# BET monolayer point: what changes if the substrate also attracts the second layer?

## Question

I am modelling the modification step of an atomic layer etch as equilibrium physisorption of SF₆ on cold Si, using the BET isotherm with an assumed constant $c$ = 20. When I set the mean adsorbed amount to one monolayer, I get the reduced pressure $x=p/p_0=1/(1+\sqrt c)$. The fraction of the surface that is still bare comes out as the same number, 0.183.

The derivation gives the second and all higher layers the binding of the bulk condensate, as though the attraction of the substrate stopped after one layer. Where does this assumption enter, what is the first correction when I drop it, and how large is that correction for my $c$? Could I absorb it into a readjusted $c$?

## Answer

The assumption turns the statistical weights of the adsorbed columns into a geometric series, and the equality of your two numbers follows from summing that series. For $c>1$, extra binding in the higher layers lowers the monolayer pressure and, to first order, raises the bare fraction at that point. The two numbers therefore separate, and no readjusted $c$ reproduces both.

### The model without the assumption

Keep the following premises throughout.

1. The surface has a fixed number of equivalent sites. Each carries a column of $h=0,1,2,\dots$ molecules, with no upper limit. "One monolayer" means one molecule per site on average.
2. The columns are statistically independent.
3. They are in equilibrium with an ideal gas at pressure $p$ and temperature $T$. The bulk condensate has saturation pressure $p_0$ and a chemical potential $\mu_0$, taken as independent of pressure. The gas then has $\mu=\mu_0+k_BT\ln x$, with $0<x<1$.
4. Adding the $\ell$-th molecule to a column raises its free energy by $\mu_0-k_BT\,u_\ell$. The dimensionless $u_\ell$ is the excess binding in layer $\ell$, positive for extra attraction. The first layer defines $c$ through $u_1=\ln c$, and the sum of all $|u_\ell|$ is finite.

In the grand canonical ensemble the $\ell$-th molecule multiplies the weight of its column by $x\,e^{u_\ell}$. Giving the bare site unit weight,

$$w_0=1,\qquad w_h=c\,x^h\exp\Big(\sum_{\ell=2}^{h}u_\ell\Big)\quad(h\ge1),\tag{1}$$

where the sum is empty for $h=1$. The partition function of a site, the mean amount in monolayers and the bare fraction are

$$Z=\sum_{h\ge0}w_h,\qquad n=\frac1Z\sum_{h\ge1}h\,w_h,\qquad f=\frac1Z.\tag{2}$$

The exponential in (1) is bounded, so these sums converge for $x<1$.

In the difference $n-1=Z^{-1}\sum_h(h-1)w_h$, the bare sites contribute $-1$ to the sum and the singly occupied sites contribute nothing. Hence

$$n-1=\frac{F-1}{Z},\qquad F(x)=\sum_{h\ge2}(h-1)\,w_h.\tag{3}$$

The monolayer point is the solution of $F=1$. Since $F$ rises monotonically from zero at $x=0$ and diverges as $x\to1$, there is one solution. Call it $x_m$, and call the bare fraction there $f_m$.

Dividing $F=1$ by $Z$ shows what the condition means: the number of molecules above the first layer equals the number of bare sites. Each molecule that sits on top of another leaves a hole elsewhere.

### Where the assumption enters

The BET assumption is

$$u_\ell=0\qquad\text{for all }\ell\ge2.$$

It reduces (1) to $w_h=c\,x^h$ for $h\ge1$. The geometric series and its derivative then give

$$Z=\frac{1-x+cx}{1-x},\qquad n=\frac{cx}{(1-x)(1-x+cx)},\qquad F=\frac{c\,x^2}{(1-x)^2}.$$

The condition $F=1$ becomes $\sqrt c\,x=1-x$. At its root $Z=1+cx/(1-x)=1+\sqrt c$, so

$$x_m=f_m=x_0,\qquad x_0\equiv\frac1{1+\sqrt c}.\tag{4}$$

This is your result. Every term of $F$ belongs to a column at least two molecules high, and so every term carries the factor $e^{u_2}$ that BET sets to one. A substrate that binds the second layer therefore acts directly on the equation that fixes the monolayer point.

### The first correction

Hold $c$ fixed and expand to first order in the $u_\ell$ with $\ell\ge2$. Allowing the pressure to move away from $x_0$ as well, the weights change by

$$\delta w_h=c\,x_0^h\Big(h\,\delta\ln x+\sum_{\ell=2}^{h}u_\ell\Big).$$

A given $u_\ell$ thus affects all columns with $h\ge\ell$. Three sums are needed. They follow from $\sum_{h\ge\ell}x^h=x^\ell/(1-x)$ and its derivatives, simplified with $c\,x_0^2=(1-x_0)^2$ and $Z=1/x_0$:

$$\sum_{h\ge2}h(h-1)\,c\,x_0^h=\frac{2}{1-x_0},$$

$$\sum_{h\ge\ell}(h-1)\,c\,x_0^h=x_0^{\ell-2}\big[\ell-1-(\ell-2)x_0\big],$$

$$P_\ell\equiv\frac1Z\sum_{h\ge\ell}c\,x_0^h=(1-x_0)\,x_0^{\ell-1}.$$

Here $P_\ell$ is the fraction of sites on which layer $\ell$ is occupied at the BET monolayer point.

**Pressure.** To stay at one monolayer we need $\delta F=0$, that is,

$$\frac{2\,\delta\ln x_m}{1-x_0}+\sum_{\ell\ge2}u_\ell\,x_0^{\ell-2}\big[\ell-1-(\ell-2)x_0\big]=0.$$

Solving for the shift,

$$\boxed{\;\delta\ln x_m=-\sum_{\ell\ge2}A_\ell\,u_\ell,\qquad A_\ell=\frac{1-x_0}{2}\,x_0^{\ell-2}\big[\ell-1-(\ell-2)x_0\big]\;}\tag{5}$$

**Bare fraction.** Summing the $\delta w_h$ and dividing by $Z$ gives $\delta\ln Z=n\,\delta\ln x+\sum_{\ell\ge2}P_\ell u_\ell$. With $n=1$ and $f=1/Z$,

$$\delta\ln f=-\delta\ln x-\sum_{\ell\ge2}P_\ell\,u_\ell.\tag{6}$$

Inserting (5) and writing $B_\ell=A_\ell-P_\ell$,

$$\boxed{\;\delta\ln f_m=\sum_{\ell\ge2}B_\ell\,u_\ell,\qquad B_\ell=\frac{1-x_0}{2}\,x_0^{\ell-2}\big[\ell-1-\ell\,x_0\big]\;}\tag{7}$$

**Signs.** The bracket in $A_\ell$ equals $(\ell-1)(1-x_0)+x_0$, which is positive. For $c>1$ we have $x_0<1/2$, so the bracket in $B_\ell$ exceeds $\ell/2-1$ and is positive too. Extra attraction in any higher layer therefore lowers $x_m$ and raises $f_m$ at first order. Subtracting (5) from (7) measures how the equality in (4) is broken:

$$\delta\ln\frac{f_m}{x_m}=(1-x_0)^2\sum_{\ell\ge2}(\ell-1)\,x_0^{\ell-2}\,u_\ell.\tag{8}$$

The weights show why stronger binding can leave more of the surface bare. Take two singly occupied sites and move one molecule on top of the other. The amount adsorbed is unchanged, a hole has appeared, and the weight of the pair is multiplied by

$$\frac{w_0w_2}{w_1^2}=\frac{e^{u_2}}{c}.$$

The free energy needed to make this hole is $k_BT(\ln c-u_2)$, and second-layer attraction reduces it.

### A closed form for the second layer

If $u_2$ is kept and the $u_\ell$ with $\ell\ge3$ are set to zero, no expansion is needed. Write $b=e^{u_2}$, so that $w_1=cx$ and $w_h=cb\,x^h$ for $h\ge2$. Then $F=cb\,x^2/(1-x)^2$.

At $F=1$ the columns with $h\ge2$ have total weight $cb\,x^2/(1-x)=1-x$, which makes $Z=2+(c-1)x$. Therefore

$$x_m=\frac1{1+\sqrt{cb}},\qquad f_m=\frac{1+\sqrt{cb}}{1+c+2\sqrt{cb}}.\tag{9}$$

Setting $b=1$ recovers (4). The logarithmic derivatives with respect to $u_2$ at $u_2=0$ are $-(1-x_0)/2$ and $(1-x_0)(1-2x_0)/2$, in agreement with $-A_2$ and $B_2$. The ratio of the two quantities is

$$\frac{f_m}{x_m}=1+\frac{c\,(b-1)}{1+c+2\sqrt{cb}},$$

so within this family any $b\ne1$ destroys their equality.

### How large it is in your setting

The value of $c$ fixes $u_1$, and the other $u_\ell$ need a model. The one below is assumed, so the numbers belong to a model of SF₆ on cold Si and are not measured properties of either substance.

Let a molecule interact with the constituents of a uniform half-space, of number density $\rho$, through the pair potential $-C/r^6$. At a distance $z$ from the boundary its energy is

$$V(z)=-\rho C\int_z^\infty dz'\int_0^\infty\frac{2\pi s\,ds}{(s^2+z'^2)^3}=-\frac{\pi\rho C}{6z^3}.$$

In the reference state, the bulk condensate, that half-space is filled with condensate instead of substrate. The excess binding is the difference of two such terms, and so it also falls as $z^{-3}$.

Assume that layer $\ell$ lies at $z_\ell=z_1+(\ell-1)d$, with layer spacing $d$. Assume also that the whole of $k_BT\ln c$ is this excess energy at $z_1$, with no entropy contribution. The prefactor is then fixed by $c$:

$$u_\ell=\frac{\ln c}{\big[1+\lambda(\ell-1)\big]^3},\qquad\lambda=\frac{d}{z_1}.\tag{10}$$

These $u_\ell$ have a finite sum, as premise 4 requires.

Take first the assumed value $\lambda$ = 1, which puts the first layer one spacing from the boundary and gives $u_\ell=\ln c/\ell^3$. At an assumed temperature of 150 K, the excess binding is 38.7 meV in the first layer and 4.84 meV in the second. At given $c$ and $\lambda$, the temperature drops out of the shifts (5) and (7). For $c$ = 20 their terms are:

| Layer $\ell$ | $u_\ell$ | $A_\ell u_\ell$ | $B_\ell u_\ell$ |
|---|---|---|---|
| 2 | 0.374 | 0.1530 | 0.0971 |
| 3 | 0.111 | 0.0151 | 0.0120 |
| 4 | 0.0468 | 0.0017 | 0.0014 |
| Sum over $\ell\ge2$ | | 0.1700 | 0.1108 |

The first correction is thus $\delta\ln x_m$ = −0.170 and $\delta\ln f_m$ = +0.111. The second layer supplies 90 % of the first shift and 88 % of the second.

To find what the higher orders add, solve $F=1$ numerically with the full weights (1) and the binding (10). The sums are stopped at index 30; carrying them to 45 changes $x_m$ and $f_m$ by less than one part in a million. The next table compares this full solution with the first-order values $x_0\exp(\delta\ln x_m)$ and $x_0\exp(\delta\ln f_m)$. It includes a second assumed geometry, $\lambda$ = 2, in which the first layer lies half a spacing from the boundary.

| Treatment | $x_m$ | $f_m$ | $f_m/x_m$ |
|---|---|---|---|
| BET, eq. (4) | 0.1827 | 0.1827 | 1 |
| $\lambda$ = 1, second layer alone, eq. (9) | 0.1564 | 0.2011 | 1.286 |
| $\lambda$ = 1, first order | 0.1542 | 0.2042 | 1.324 |
| $\lambda$ = 1, full solution | 0.1540 | 0.2036 | 1.322 |
| $\lambda$ = 2, first order | 0.1740 | 0.1886 | 1.084 |
| $\lambda$ = 2, full solution | 0.1740 | 0.1886 | 1.084 |

For $\lambda$ = 1, the full solution lowers the monolayer pressure by **16 %** and raises the bare fraction by **11 %** of its BET value. The first-order logarithmic shifts differ from the full ones by 0.56 % for the pressure and 2.6 % for the bare fraction.

For $\lambda$ = 2, both first-order shifts are less than a third as large. The choice between these two geometries therefore affects the answer more than the higher orders do.

### Why a readjusted $c$ cannot absorb it

By (4), every BET isotherm has $f_m=x_m$, whatever its constant. Equation (8) shows that an attractive tail gives $f_m>x_m$ at first order, so no BET constant matches both.

The single BET curve $x_m=f_m$ splits in two for $c>1$ once the second layer is attracted, with the bare fraction above it and the monolayer pressure below. The two branches are the closed form (9) plotted against $c$, with $u_2$ taken from (10) at $\lambda$ = 1. The points are the full solution at $c$ = 20 and show how little the higher layers add.

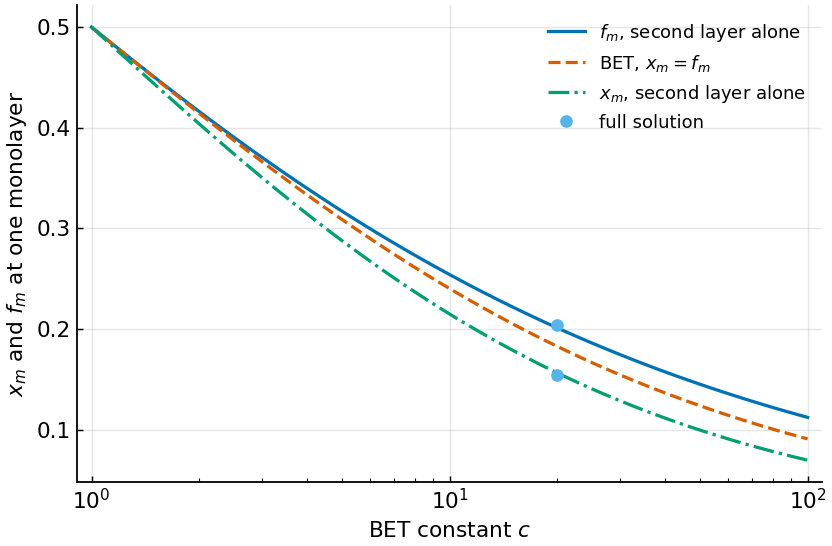

Suppose you choose the constant to reproduce the monolayer pressure of the full solution for $\lambda$ = 1. Inverting (4) gives $c_{\rm eff}=(1/x_m-1)^2$ = 30.2. BET then predicts a bare fraction of 0.154, whereas the model has 0.204. The readjustment has moved the prediction from 0.183 in the wrong direction.

### Consequence for the modification step

Assume that the activation step freezes the columns in place, modifies every covered site and leaves every bare site unmodified. The modified fraction is then $1-f$, which is 81.7 % at the BET monolayer point. The sign of the correction depends on which quantity you hold fixed. The following numbers are for $\lambda$ = 1.

**Fixed amount.** If the dose is set to one monolayer, (7) applies. The full solution lowers the modified fraction to 79.6 %.

**Fixed pressure.** If the pressure is held at $x_0$, set $\delta\ln x=0$ in (6), and use $\delta n=\delta F/Z$ from (3):

$$\delta\ln f=-\sum_{\ell\ge2}P_\ell\,u_\ell,\qquad\delta n=\frac{2x_0}{1-x_0}\sum_{\ell\ge2}A_\ell\,u_\ell.$$

These first-order shifts are −0.0592 and +0.0760. The full sums (2) give $f$ = 0.170 and $n$ = 1.09. At the pressure that BET assigns to one monolayer, the model surface therefore holds more than one monolayer, and its modified fraction rises to 83.0 %.